\section*{Question}

\textbf{Why does the carbon-vacancy-free layer in SiC advance as the square root of time, and what sets the prefactor?}

I am modelling a silicon carbide epilayer in which the carbon vacancy is the deep level that limits the carrier lifetime. Carbon is implanted into a thin surface layer, and the wafer is annealed at $1600\,^{\circ}\mathrm{C}$. The implanted layer keeps releasing carbon interstitials, which diffuse inward and fill the vacancies.

I expected the vacancy-free depth to be about $\sqrt{Dt}$, with $D$ the interstitial diffusivity and $t$ the annealing time. The formula I have been given is $\sqrt{2DC_st/N_V}$, where $C_s$ is the interstitial density at the surface and $N_V$ the initial vacancy density. It is said to hold for instant annihilation and $C_s\ll N_V$. How is it derived, and why do the densities enter? How small must $C_s/N_V$ be, how fast is ``instant'', and how much carbon must the implanted layer deliver?

\section*{Answer}

The densities enter because each vacancy that is removed uses up one interstitial. The supply of interstitials is proportional to $C_s$ and falls as the cleared layer thickens, while the number needed to clear a further slice is proportional to $N_V$. Balancing the two gives your formula, and solving the full diffusion problem gives a bound on its error.

\subsection*{Premises}

Let $C(x,t)$ and $V(x,t)$ be the numbers of interstitials and vacancies per unit volume. The depth $x$ is measured from the inner edge of the implanted layer, and $t$ from the start of the anneal.

\begin{enumerate}
\item The crystal fills $x>0$ and is laterally uniform. The temperature is constant.
\item At $t=0$ this region has $V=N_V$ and $C=0$.
\item Vacancies are immobile. Interstitials obey Fick's law, with flux $J=-D\,\partial C/\partial x$ and constant $D$.
\item An interstitial and a vacancy annihilate each other at the rate $kCV$ per unit volume, with constant $k$. There is no other sink, and neither defect is generated in $x>0$.
\item The implanted layer maintains $C(0,t)=C_s$ for $t>0$. Thus $C_s$ is a number per unit volume, like $N_V$.
\item Annihilation is instantaneous. This means the limit $k\to\infty$, in which the two defects do not coexist at any point.
\item The ratio $\varepsilon=C_s/N_V$ is much smaller than 1.
\end{enumerate}

Premises 3 and 4 give the balance equations
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}-kCV,
\qquad
\frac{\partial V}{\partial t}=-kCV .
\label{eq:rd}
\end{equation}
Subtracting the second from the first removes the reaction term:
\begin{equation}
\frac{\partial (C-V)}{\partial t}=D\frac{\partial^2C}{\partial x^2}.
\label{eq:cons}
\end{equation}
This conservation law does not contain $k$, so it continues to hold as $k\to\infty$.

\subsection*{Step 1: instant annihilation gives a moving boundary}

By premise 6, an interstitial cannot pass a depth at which vacancies remain. Since the interstitials enter at $x=0$ and the vacancies do not move, the crystal divides at a front $x=X(t)$, with $X(0)=0$. Ahead of the front the initial state survives, $V=N_V$ and $C=0$. Behind it $V=0$, and \eqref{eq:cons} becomes the diffusion equation:
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}
\quad (0<x<X),
\qquad C(0,t)=C_s,\qquad C(X,t)=0 .
\label{eq:diff}
\end{equation}
The last condition holds because $C$ vanishes ahead of the front, and a jump in $C$ would imply an infinite Fick flux.

One more condition is needed to fix the unknown $X(t)$. In a time $dt$ the front sweeps over $N_V\,dX$ vacancies per unit area. The number of interstitials that reach it is $(J-C\,dX/dt)\,dt$, evaluated just behind the front, and this equals $J\,dt$ because $C=0$ there. Annihilation is one for one, so
\begin{equation}
N_V\frac{dX}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=X^-}.
\label{eq:front}
\end{equation}

\subsection*{Step 2: the square-root law}

Suppose first that the interstitial profile adjusts quickly to the motion of the front, so that $\partial C/\partial t$ can be dropped from \eqref{eq:diff}. Steps 3 and 4 justify this for small $\varepsilon$. Call the front position in this approximation $X_0$. With zero curvature, the profile is the straight line through the two boundary values:
\begin{equation}
C=C_s\left(1-\frac{x}{X_0}\right),
\qquad
J=\frac{DC_s}{X_0}.
\label{eq:linear}
\end{equation}
The front condition \eqref{eq:front} then reads
\begin{equation}
N_V\frac{dX_0}{dt}=\frac{DC_s}{X_0},
\qquad\text{that is,}\qquad
\frac{d(X_0^2)}{dt}=\frac{2DC_s}{N_V}.
\end{equation}
Integrating from $X_0(0)=0$ gives
\begin{equation}
\boxed{X_0(t)=\sqrt{\frac{2DC_st}{N_V}}}
\label{eq:law}
\end{equation}
The square root arises because the flux that drives the front is inversely proportional to the distance already cleared. Doubling the depth takes four times as long, and $D$ and $C_s$ enter through their product.

The depth differs from your estimate $\sqrt{Dt}$ by the factor $\sqrt{2\varepsilon}$. Equivalently, the time scale for diffusion across the cleared layer is $X_0^2/D=2\varepsilon t$. Under premise 7 this is a small fraction of the elapsed time, which is consistent with the quick adjustment supposed above.

\subsection*{Step 3: the solution with the time derivative kept}

Equations \eqref{eq:diff} and \eqref{eq:front} are unchanged when lengths are multiplied by a factor $a$ and times by $a^2$, and the initial state contains no length. We therefore seek a solution of the form
\begin{equation}
C=C_sf(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}},\qquad X=2\lambda\sqrt{Dt},
\label{eq:sim}
\end{equation}
with a constant $\lambda>0$. The derivatives are $\partial C/\partial t=-C_s\eta f'/(2t)$ and $D\,\partial^2C/\partial x^2=C_sf''/(4t)$, so \eqref{eq:diff} becomes
\begin{equation}
f''+2\eta f'=0,\qquad f(0)=1,\qquad f(\lambda)=0 .
\label{eq:ode}
\end{equation}
One integration gives $f'\propto e^{-\eta^2}$. A second integration, with the boundary values, gives
\begin{equation}
f(\eta)=1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda},
\qquad
\operatorname{erf}\eta=\frac{2}{\sqrt{\pi}}\int_0^\eta e^{-y^2}\,dy .
\end{equation}
The corresponding flux is
\begin{equation}
J(x,t)=C_s\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\eta^2}}{\operatorname{erf}\lambda}.
\label{eq:flux}
\end{equation}
In \eqref{eq:front} the left side is $N_V\lambda\sqrt{D/t}$, and the right side is \eqref{eq:flux} at $\eta=\lambda$. The time cancels, leaving
\begin{equation}
\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon .
\label{eq:root}
\end{equation}
The left side increases strictly from zero to infinity with $\lambda$, so there is one positive root for each $\varepsilon>0$. The proportionality $X\propto\sqrt{t}$ thus follows from premises 1 to 6. The role of premise 7 is to simplify the prefactor.

For small $\varepsilon$ the root is small. Put $u=2\lambda^2$ and multiply the Taylor series of the exponential and the error function. Equation \eqref{eq:root} becomes
\begin{equation}
u+\frac{u^2}{3}+\frac{u^3}{15}+\dots=\varepsilon,
\qquad\text{so that}\qquad
u=\varepsilon-\frac{\varepsilon^2}{3}+O(\varepsilon^3).
\end{equation}
Since $X^2=2uDt$ and $X_0^2=2\varepsilon Dt$,
\begin{equation}
X=X_0\sqrt{\frac{u}{\varepsilon}}
=X_0\left[1-\frac{\varepsilon}{6}+O(\varepsilon^2)\right].
\label{eq:series}
\end{equation}
Equation \eqref{eq:law} is therefore the leading term of the full solution as $\varepsilon\to0$.

\subsection*{Step 4: a bound on the error}

To bound the error at finite $\varepsilon$, consider the first moment of the interstitial profile, $M(t)=\int_0^X xC\,dx$. Its moving upper limit contributes nothing to $dM/dt$, because $C(X,t)=0$. Using \eqref{eq:diff}, integrating by parts and inserting \eqref{eq:front}, we find
\begin{equation}
\frac{dM}{dt}
=D\left[x\frac{\partial C}{\partial x}-C\right]_0^X
=-N_VX\frac{dX}{dt}+DC_s .
\end{equation}
Both $M$ and $X$ start from zero, so
\begin{equation}
\frac{1}{2}N_VX^2+M=DC_st .
\label{eq:moment}
\end{equation}

Inside the layer $f'<0$, and \eqref{eq:ode} gives $f''=-2\eta f'>0$. The profile is convex and lies below its chord:
\begin{equation}
0<C<C_s\left(1-\frac{x}{X}\right)\qquad(0<x<X).
\label{eq:chord}
\end{equation}
Multiplying by $x$ and integrating gives $0<M<C_sX^2/6$. Putting these two limits into \eqref{eq:moment} yields
\begin{equation}
\frac{X_0}{\sqrt{1+\varepsilon/3}}<X<X_0 .
\label{eq:bound}
\end{equation}
Because $(1+\varepsilon/3)^{-1/2}>1-\varepsilon/6$, the true front of the model lies short of $X_0$ by less than the fraction $\varepsilon/6$. To keep this shortfall below a chosen fraction $\delta$, it suffices that $C_s/N_V\le6\delta$.

\subsection*{Step 5: the carbon that the source must deliver}

The number of interstitials injected per unit area is the time integral of \eqref{eq:flux} at $x=0$:
\begin{equation}
Q(t)=\int_0^tJ(0,t')\,dt'
=\frac{2C_s}{\operatorname{erf}\lambda}\sqrt{\frac{Dt}{\pi}}
=N_VX\,e^{\lambda^2}.
\label{eq:dose}
\end{equation}
The last form uses \eqref{eq:root} to eliminate $C_s$. Each injected atom has either filled a vacancy or is still in transit, so also $Q=N_VX+\int_0^XC\,dx$. With \eqref{eq:chord} this gives
\begin{equation}
N_VX<Q<N_VX\left(1+\frac{\varepsilon}{2}\right).
\end{equation}
For small $\varepsilon$ the source must supply, to leading order, one atom for each vacancy in the cleared layer. If it can release at most $Q_{\max}$ atoms per unit area, premise 5 requires $Q(t)\le Q_{\max}$ throughout the anneal.

\subsection*{Step 6: how fast is ``instant''?}

Now drop premise 6 and return to \eqref{eq:rd} with finite $k$. Define the dimensionless exposure to interstitials,
\begin{equation}
\psi(x,t)=k\int_0^tC(x,t')\,dt' .
\end{equation}
The vacancy equation integrates to $V=N_Ve^{-\psi}$. Integrating \eqref{eq:cons} over time from the initial state then gives
\begin{equation}
\frac{D}{k}\frac{\partial^2\psi}{\partial x^2}=C+N_V\left(1-e^{-\psi}\right).
\label{eq:psi}
\end{equation}
Introduce a time and a length,
\begin{equation}
\tau=\frac{1}{kC_s},\qquad \ell=\sqrt{\frac{D}{kN_V}},
\end{equation}
and the variables $s=t/\tau$ and $\xi=x/\ell$. Then $C=C_s\,\partial\psi/\partial s$, and \eqref{eq:psi} divided by $N_V$ reads
\begin{equation}
\frac{\partial^2\psi}{\partial\xi^2}=\varepsilon\frac{\partial\psi}{\partial s}+1-e^{-\psi}.
\label{eq:scaled}
\end{equation}
The source fixes $\psi=s$ at $\xi=0$. Far inside the crystal, $\psi$ and its gradient vanish.

Take the limit $\varepsilon\to0$ at fixed $s$ and $\xi$, which removes the first term on the right. Multiply the remaining equation by $\partial\psi/\partial\xi$ and integrate from $\xi$ to infinity. Choosing the root for which $\psi$ decreases with depth gives
\begin{equation}
\frac{\partial\psi}{\partial\xi}=-\sqrt{2\left(\psi-1+e^{-\psi}\right)} .
\label{eq:first}
\end{equation}

The front is no longer sharp, so define its effective depth as the number of vacancies removed per unit area divided by $N_V$. For a sharp front this definition returns $X$. By \eqref{eq:scaled} with $\varepsilon=0$, the integrand is a second derivative:
\begin{equation}
X_{\mathrm{eff}}=\ell\int_0^\infty\left(1-e^{-\psi}\right)d\xi
=-\ell\left.\frac{\partial\psi}{\partial\xi}\right|_{\xi=0}
=\ell\sqrt{2\left(s-1+e^{-s}\right)} .
\end{equation}
Since $2\ell^2s=X_0^2$, this is
\begin{equation}
X_{\mathrm{eff}}=X_0\sqrt{1-\frac{\tau}{t}\left(1-e^{-t/\tau}\right)} .
\label{eq:eff}
\end{equation}
For $t\ll\tau$, expanding the exponential gives the linear growth $X_{\mathrm{eff}}\simeq\ell t/\tau$. For $t\gg\tau$ the square-root law returns, and $X_{\mathrm{eff}}^2$ falls short of $X_0^2$ by less than the fraction $\tau/t$. ``Instant'' therefore means $kC_st\gg1$.

Equation \eqref{eq:first} also gives the width $w$ of the front, defined as the distance over which $V/N_V$ rises from $1/10$ to $9/10$. Once $s>\ln10$, both points lie inside the crystal, and
\begin{equation}
w=\ell\int_{\ln(10/9)}^{\ln10}\frac{d\psi}{\sqrt{2\left(\psi-1+e^{-\psi}\right)}}
=3.45\,\ell .
\label{eq:width}
\end{equation}
This width is independent of time, so $w/X_0$ decreases as $t^{-1/2}$.

\subsection*{Numerical illustration}

Consider a carbon-implanted model epilayer annealed at $1600\,^{\circ}\mathrm{C}$ for $t=3600\,\mathrm{s}$. The following parameters are assumed for that temperature, so the results describe the model and are not measured properties of silicon carbide:
\begin{itemize}
\item initial vacancy density $N_V=5 \times 10^{13}\,\mathrm{cm^{-3}}$;
\item maintained interstitial density $C_s=10^{12}\,\mathrm{cm^{-3}}$;
\item interstitial diffusivity $D=2 \times 10^{-7}\,\mathrm{cm^2/s}$;
\item annihilation coefficient $k=10^{-13}\,\mathrm{cm^3/s}$;
\item releasable carbon $Q_{\max}=10^{12}\,\mathrm{cm^{-2}}$.
\end{itemize}

These give $\varepsilon=0.020$, and the square-root law \eqref{eq:law} gives
\begin{equation}
X_0=53.67\,\mu\mathrm{m},
\end{equation}
compared with a diffusion length $\sqrt{Dt}=268\,\mu\mathrm{m}$.

The root of \eqref{eq:root} is $\lambda=0.09967$, which puts the sharp front at $X=53.49\,\mu\mathrm{m}$. The shortfall from $X_0$ is $0.331\,\%$, within the bound $\varepsilon/6=0.333\,\%$.

The finite reaction rate gives $\tau=10\,\mathrm{s}$ and $\ell=2\,\mu\mathrm{m}$, so that $kC_st=360$. In the limit of small $\varepsilon$, \eqref{eq:eff} and \eqref{eq:width} then give $X_{\mathrm{eff}}=53.59\,\mu\mathrm{m}$ and a front width $w=6.89\,\mu\mathrm{m}$. Each of the two corrections, taken separately, changes the depth by less than one percent.

Step 6 is illustrated in the figure, which shows the effective depth $X_{\mathrm{eff}}$ and its two limiting forms against time on logarithmic axes, for the parameters above and in the limit of small $\varepsilon$. The depth first grows linearly, as $\ell t/\tau$, then bends over at times of order $\tau=10\,\mathrm{s}$ and approaches the square-root law $X_0$ from below. By the end of the anneal, at $t=3600\,\mathrm{s}$, $X_{\mathrm{eff}}$ and $X_0$ are indistinguishable on this scale.

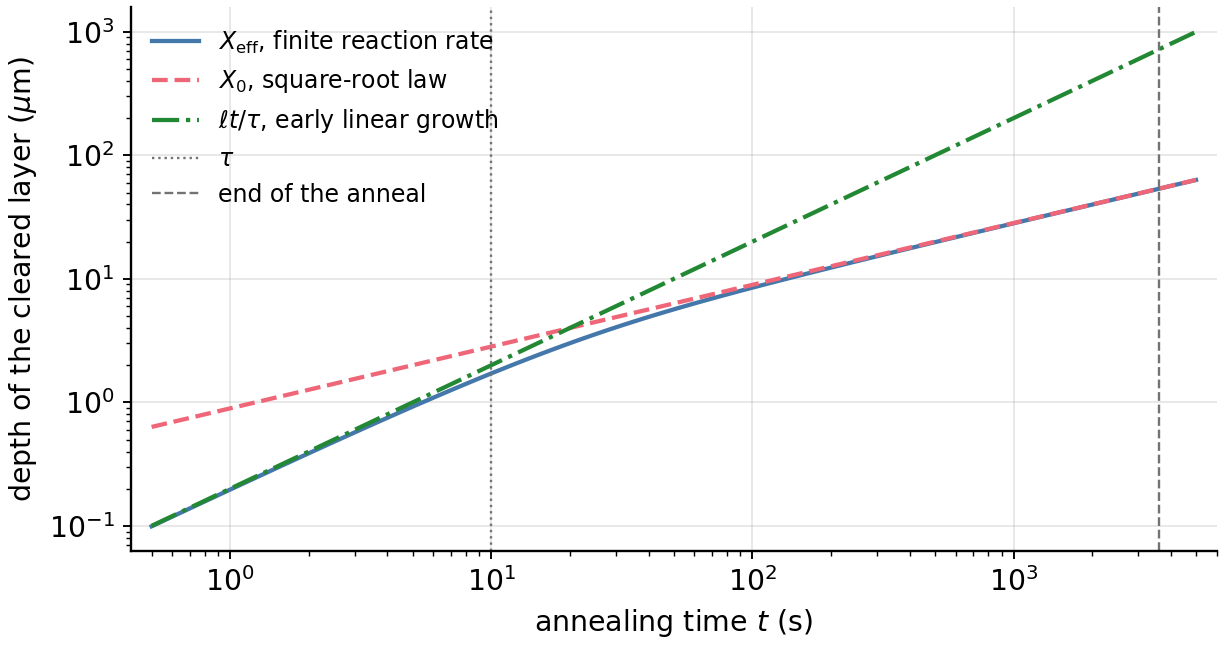

By \eqref{eq:dose}, the anneal draws $Q=2.70 \times 10^{11}\,\mathrm{cm^{-2}}$ from the source. This is below $Q_{\max}$, so the implanted layer has enough carbon to maintain $C_s$ while the vacancy-free layer advances to about $50\,\mu\mathrm{m}$.